# Choosing the spacing of a molecular chain

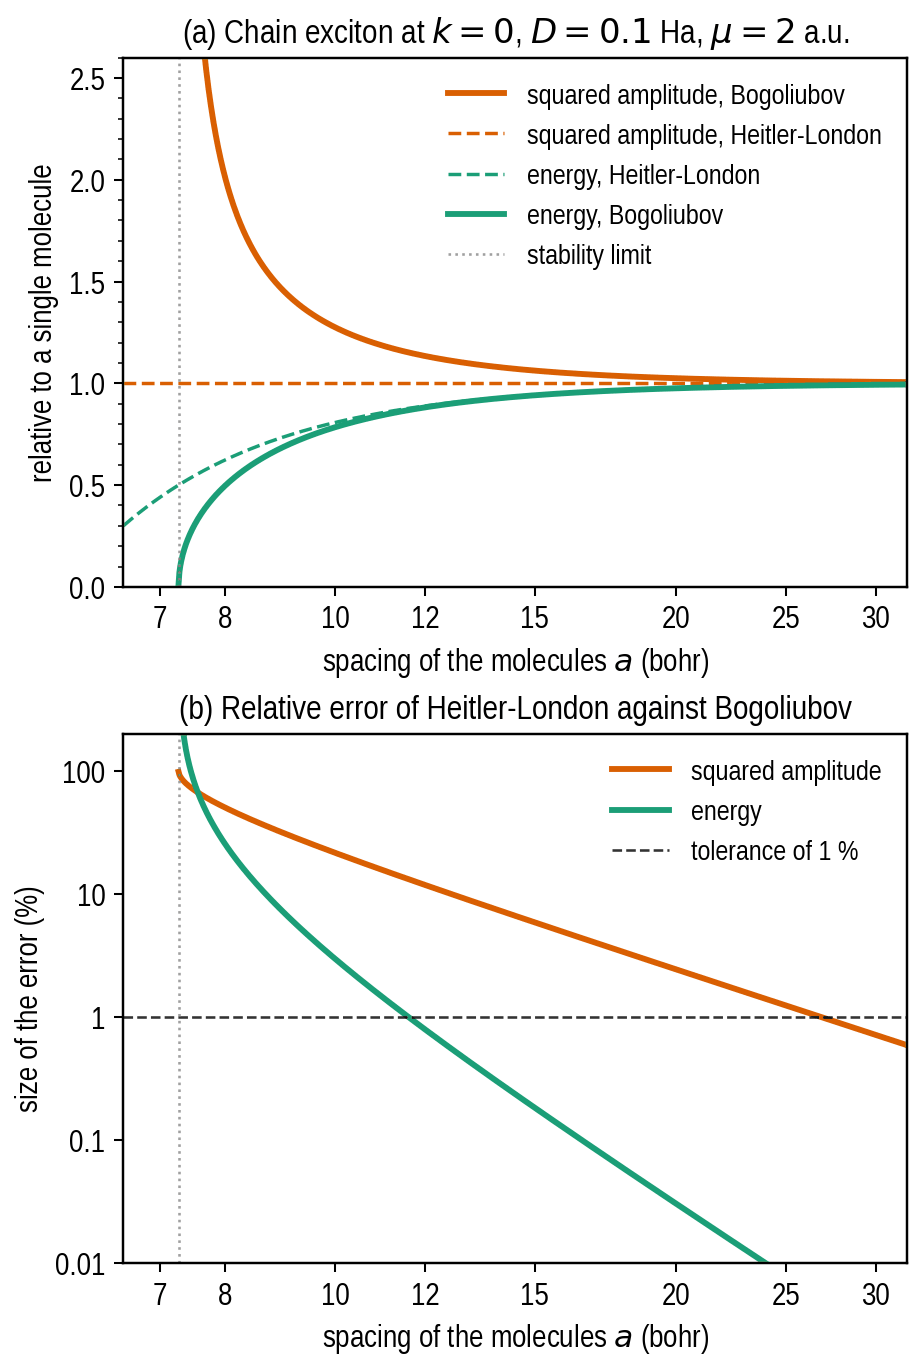

## Exercise

You are designing an infinite chain of molecules with their transition dipoles head to tail. Each molecule is modelled as a harmonic oscillator with excitation energy $D$, for which the Bogoliubov result is exact. Your program knows only the Heitler-London approximation, which leaves out the creation and destruction of excitations in pairs.

The available spacings are 10, 12, 15, 20 and 30 bohr. The bright exciton ($k=0$) must lie at least 10% below $D$, and the program's energy must be correct to 1%.

1. Which spacing do you choose?
2. Can you also trust the program's squared amplitude to 1% there?
3. Compare the two solid curves in panel (a) at several spacings. Use what you find to correct the squared amplitude without a Bogoliubov calculation.

## Solution

**1.** In panel (b), the teal curve is below the tolerance line at every available spacing except 10 bohr. In panel (a), the solid teal curve must be at or below 0.9, which excludes 15 bohr and more. Only **12 bohr** passes both tests.

**2.** No. At 12 bohr the orange curve in panel (b) stands at about 12%, far above the tolerance.

**3.** Multiply the solid curves' heights. At 8 bohr, $0.5\times2.0=1.0$; at 10 bohr, $0.78\times1.28\approx1.0$. The squared amplitude is therefore $D/E$, with $E$ the Bogoliubov energy. The coupling softens the oscillation without changing its effective mass, so its zero-point motion spreads as its frequency falls, and the transition grows stronger.

Now replace $E$ by the program's energy, $E_\text{HL}$. At 12 bohr the dashed teal curve gives $E_\text{HL}/D\approx0.89$, so the corrected squared amplitude is

$$\frac{D}{E_\text{HL}}\approx\frac{1}{0.89}\approx1.12 .$$

Its error comes only from the energy, which is good to 1%. Keep the 12 bohr spacing, and replace the program's squared amplitude of 1 by $D/E_\text{HL}$.